\section*{The flat density of states behind Mott's law, tested on a boron band in diamond}

Mott's law for variable-range hopping in three dimensions reads
\begin{equation}
\sigma=\sigma_0\exp\!\left[-\left(\frac{T_0}{T}\right)^{1/4}\right],\qquad
k T_0=\frac{512}{9\pi\, g_0\,\xi^3}.
\label{mott}
\end{equation}
Here $g_0$ is the number of localised levels per energy and volume, and $\xi$ is defined by a wavefunction that decays as $\exp(-r/\xi)$. The numerical factor $512/(9\pi)$ is 18.1. The assumption I want to test is that $g$ does not depend on energy. A dopant band has a finite width, so I replace the flat $g$ by a band of finite width and work out what changes.

\subsection*{Where the assumption enters}

I measure the energy $E$ of a hole from the Fermi level. A hole at $E=0$ hops a distance $r$ to a level at energy $W>0$. The squared overlap gives a factor $\exp(-2r/\xi)$ and the absorbed phonon energy gives $\exp(-W/kT)$, so the rate is proportional to $\exp(-s)$ with
\begin{equation}
s=\frac{2r}{\xi}+\frac{W}{kT}.
\label{s}
\end{equation}
The two variables are tied together by a count. I require that a sphere of radius $r$ holds on average one level between $0$ and $W$:
\begin{equation}
\frac{4\pi}{3}\,r^3\int_0^W g(E)\,dE=1.
\label{count}
\end{equation}
The conductivity is taken as $\sigma_0\exp(-u)$, where $u$ is the minimum of $s$ under this condition and $\sigma_0$ is independent of temperature and of the band shape.

The density of states appears in \eqref{count} and nowhere else. If it is flat, the integral is $g_0W$, and $W=3/(4\pi g_0r^3)$. Setting $ds/dr=0$ then gives
\begin{equation}
r_0^4=\frac{9\,\xi}{8\pi g_0 kT},\qquad
\frac{W_0}{kT}=\frac{2r_0}{3\xi}.
\label{opt}
\end{equation}
The minimum is $u_0=8r_0/(3\xi)$. Its fourth power is $512/(9\pi g_0\xi^3kT)=T_0/T$, which is \eqref{mott}. I keep two by-products for later:
\begin{equation}
r_0=\frac{3}{8}\,u_0\,\xi,\qquad W_0=\frac14\,u_0\,kT=\frac{k}{4}\,T_0^{1/4}\,T^{3/4}.
\label{by}
\end{equation}
The energy window $W_0$ grows with temperature. The flat-band assumption is therefore a statement about $g(E)$ over a window that widens as $T^{3/4}$.

\subsection*{A band with a width}

I now take a Gaussian band of $N$ acceptor levels per volume,
\begin{equation}
g(E)=g_0\exp\!\left(-\frac{E^2}{2\Delta^2}\right),\qquad g_0=\frac{N}{\sqrt{2\pi}\,\Delta}.
\label{gauss}
\end{equation}
Each acceptor contributes one nondegenerate level, the holes do not interact, and compensating donors leave half of the levels occupied. The band is symmetric and the Fermi function obeys $f(E)+f(-E)=1$, so half filling puts the Fermi level at the band centre at every temperature. This removes a term linear in $E$ from $g$, and the first departure from flatness is quadratic.

It pays to scale. With $w=W/W_0$ and $\eta=W_0/\Delta$, the count \eqref{count} becomes $(r/r_0)^3\,G(w)=1$, where
\begin{equation}
G(w)=\int_0^w e^{-\eta^2t^2/2}\,dt
= w-\frac{\eta^2w^3}{6}+\frac{\eta^4w^5}{40}-\dots
\label{G}
\end{equation}
By \eqref{by}, the distance term carries three quarters of $u_0$ and the energy term one quarter. Hence
\begin{equation}
\frac{s}{u_0}=F(w)=\frac34\,G(w)^{-1/3}+\frac{w}{4}.
\label{F}
\end{equation}
$G$ is increasing and concave, and $x^{-1/3}$ is decreasing and convex, so $F$ is convex. It diverges at $w\to0$ and at $w\to\infty$. There is one minimum at each temperature.

Inserting \eqref{G} and collecting powers of $\eta$, I find
\begin{equation}
F=\frac34w^{-1/3}+\frac w4+\frac{\eta^2}{24}\,w^{5/3}
+\eta^4\left(\frac1{216}-\frac1{160}\right)w^{11/3}+\dots
\label{Fexp}
\end{equation}
The part without $\eta$ has its minimum at $w=1$, with value $1$ and second derivative $1/3$. Because the slope vanishes there, a shift of the optimum costs nothing at first order. The first correction is the $\eta^2$ term evaluated at $w=1$:
\begin{equation}
u=u_0\left(1+\frac{\eta^2}{24}+\dots\right),\qquad
\delta u=\frac{u_0\eta^2}{24}=\frac{(kT)^2}{384\,\Delta^2}\left(\frac{T_0}{T}\right)^{3/4}.
\label{first}
\end{equation}
The sign is positive. A Gaussian band has fewer levels away from its centre than the flat band with the same $g_0$, so a sphere of given radius offers its first level at a higher energy. The conductivity drops by the factor $\exp(-\delta u)$. At fixed $T_0$ and $\Delta$ the correction varies as $T^{5/4}$, so it fades on cooling while the Mott exponent itself grows.

The optimum does move. The derivative of the $\eta^2$ term at $w=1$ is $5\eta^2/72$, and dividing by the curvature $1/3$ gives
\begin{equation}
w_*=1-\frac{5}{24}\,\eta^2+\dots
\label{w}
\end{equation}
This shift lowers $F$ at second order by $\tfrac12(5\eta^2/72)^2/(1/3)$. Together with the explicit $\eta^4$ term of \eqref{Fexp} I get
\begin{equation}
\frac{u}{u_0}=1+\frac{\eta^2}{24}-\frac{17\,\eta^4}{1920}+\dots
\label{second}
\end{equation}
The ratio of the last term to the one before it is $-17\eta^2/80$, which tells me how far to trust the first correction.

\subsection*{Numbers for the boron band}

The temperature is 50 K. For the model band I use an assumed acceptor density $N$ of 10²⁰ cm$^{-3}$, an assumed width $\Delta$ of 30 meV and an assumed decay length $\xi$ of 0.5 nm. All levels are taken as localised, which is what being below the metal transition means in this model. The flat-band quantities follow from \eqref{mott}, \eqref{by} and \eqref{gauss}:

\begin{center}
\begin{tabular}{ll}
density of states $g_0$ & 1.33 × 10²¹ eV$^{-1}$\,cm$^{-3}$\\
Mott temperature $T_0$ & 1.26 × 10⁶ K\\
exponent $u_0$ & 12.6\\
hop distance $r_0$ & 2.36 nm\\
hop energy $W_0$ & 13.6 meV\\
ratio $\eta=W_0/\Delta$ & 0.453
\end{tabular}
\end{center}

The hop distance exceeds the length $N^{-1/3}$, which is 2.15 nm. The hop energy is smaller than the band width, so an expansion in $\eta$ makes sense.

The first correction \eqref{first} is $\delta u=$ 0.108. Relative to the exponent this is 0.85 percent. The conductivity feels the absolute change, and it falls to 0.898 times the flat-band value.

To check the truncation I also minimise $F$ without expanding. Setting $F'=0$ gives
\begin{equation}
G(w_*)^{4/3}=\exp\!\left(-\frac{\eta^2w_*^2}{2}\right),\qquad
G(w)=\sqrt{\frac{\pi}{2}}\;\frac{1}{\eta}\,\operatorname{erf}\!\left(\frac{\eta w}{\sqrt2}\right).
\label{full}
\end{equation}
The root is $w_*=$ 0.961, and the full change of the exponent is 0.103. The conductivity factor becomes 0.902. The first correction overestimates the change by 4.2 percent, in the direction that the negative sign in \eqref{second} predicts.

\subsection*{What it does to a fitted $T_0$}

So far the flat-band law looks well protected. I now ask what happens if I plot $-\ln\sigma$ against $T^{-1/4}$ and read $T_0$ from the local slope. The function $r(W)$ defined by \eqref{count} does not contain the temperature, so at the minimum
\begin{equation}
\frac{du}{dT}=-\frac{W_*}{kT^2},\qquad W_*=w_*W_0.
\label{env}
\end{equation}
With $d/d(T^{-1/4})=-4T^{5/4}\,d/dT$ and the expression for $W_0$ in \eqref{by}, the slope is
\begin{equation}
\frac{du}{d(T^{-1/4})}=\frac{4W_*}{kT^{3/4}}=T_0^{1/4}\,w_* .
\label{slope}
\end{equation}
The apparent Mott temperature is the fourth power of this slope:
\begin{equation}
T_{\rm app}=T_0\,w_*^4=T_0\left(1-\frac56\,\eta^2+\dots\right).
\label{app}
\end{equation}
The exponent rises by $\eta^2/24$ of itself, while the apparent $T_0$ falls by $5\eta^2/6$. The second coefficient is twenty times the first and has the opposite sign. The sign is opposite because $\delta u$ increases with temperature while $u_0$ decreases.

For the model band, $T_{\rm app}/T_0$ is 0.853 from the full root and 0.829 from the first-order formula. If I took $g_0$ as known and solved \eqref{mott} for the decay length, I would find $\xi\,w_*^{-4/3}$, which is 0.527 nm in place of 0.5 nm. The flat-band assumption thus costs more in the fitted parameters than in the exponent.

The apparent Mott temperature drops well below $T_0$ on warming, while the exponent $u$ stays close to its flat-band value $u_0$. Both ratios are plotted against temperature for the model band, with $N=$ 10²⁰ cm$^{-3}$, $\Delta=$ 30 meV and $\xi=$ 0.5 nm held fixed. The first-order formula for $T_{\rm app}$ follows the full result at low temperature and falls increasingly below it as the band warms.

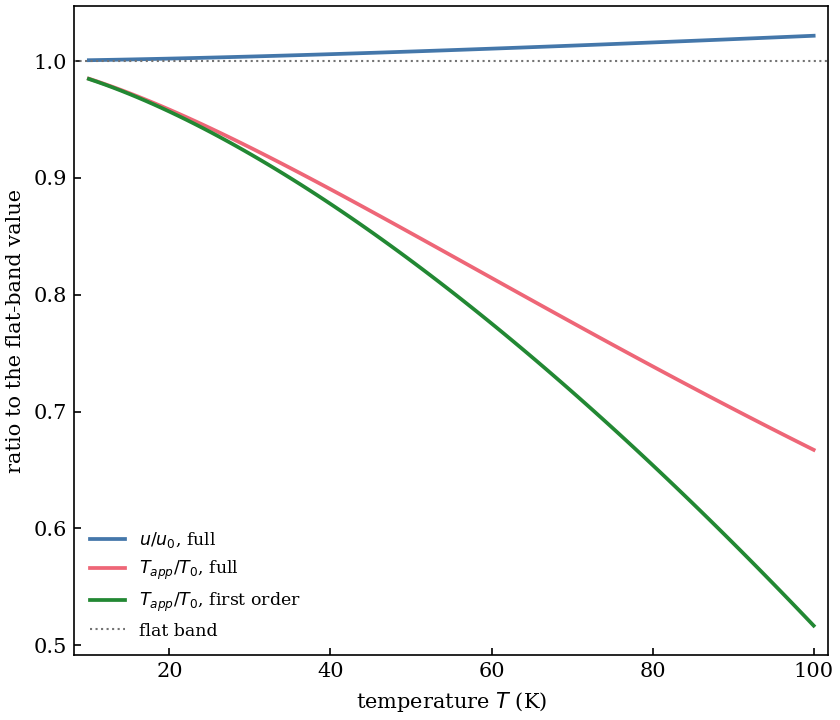

\subsection*{What the numbers do not cover}

I left out the interaction between holes, and I can compare its scale with the hop energy. The static dielectric constant of diamond is 5.7 (compiled value, Ioffe Institute, at 300 K), and I use it unchanged at 50 K. Two elementary charges a distance $r_0$ apart then have a Coulomb energy of 107 meV. This is larger than both $W_0$ and $\Delta$. The noninteracting premise is therefore not supported by these parameters, and $\delta u$ is the band-shape correction of the model, not a prediction of the conductivity of diamond.

Within its premises the result is compact. For noninteracting holes in a half-filled Gaussian band, the flat-band exponent gains the fraction $\eta^2/24$ at first order, and the $T_0$ read from the local slope loses the fraction $5\eta^2/6$, with $\eta=kT_0^{1/4}T^{3/4}/(4\Delta)$.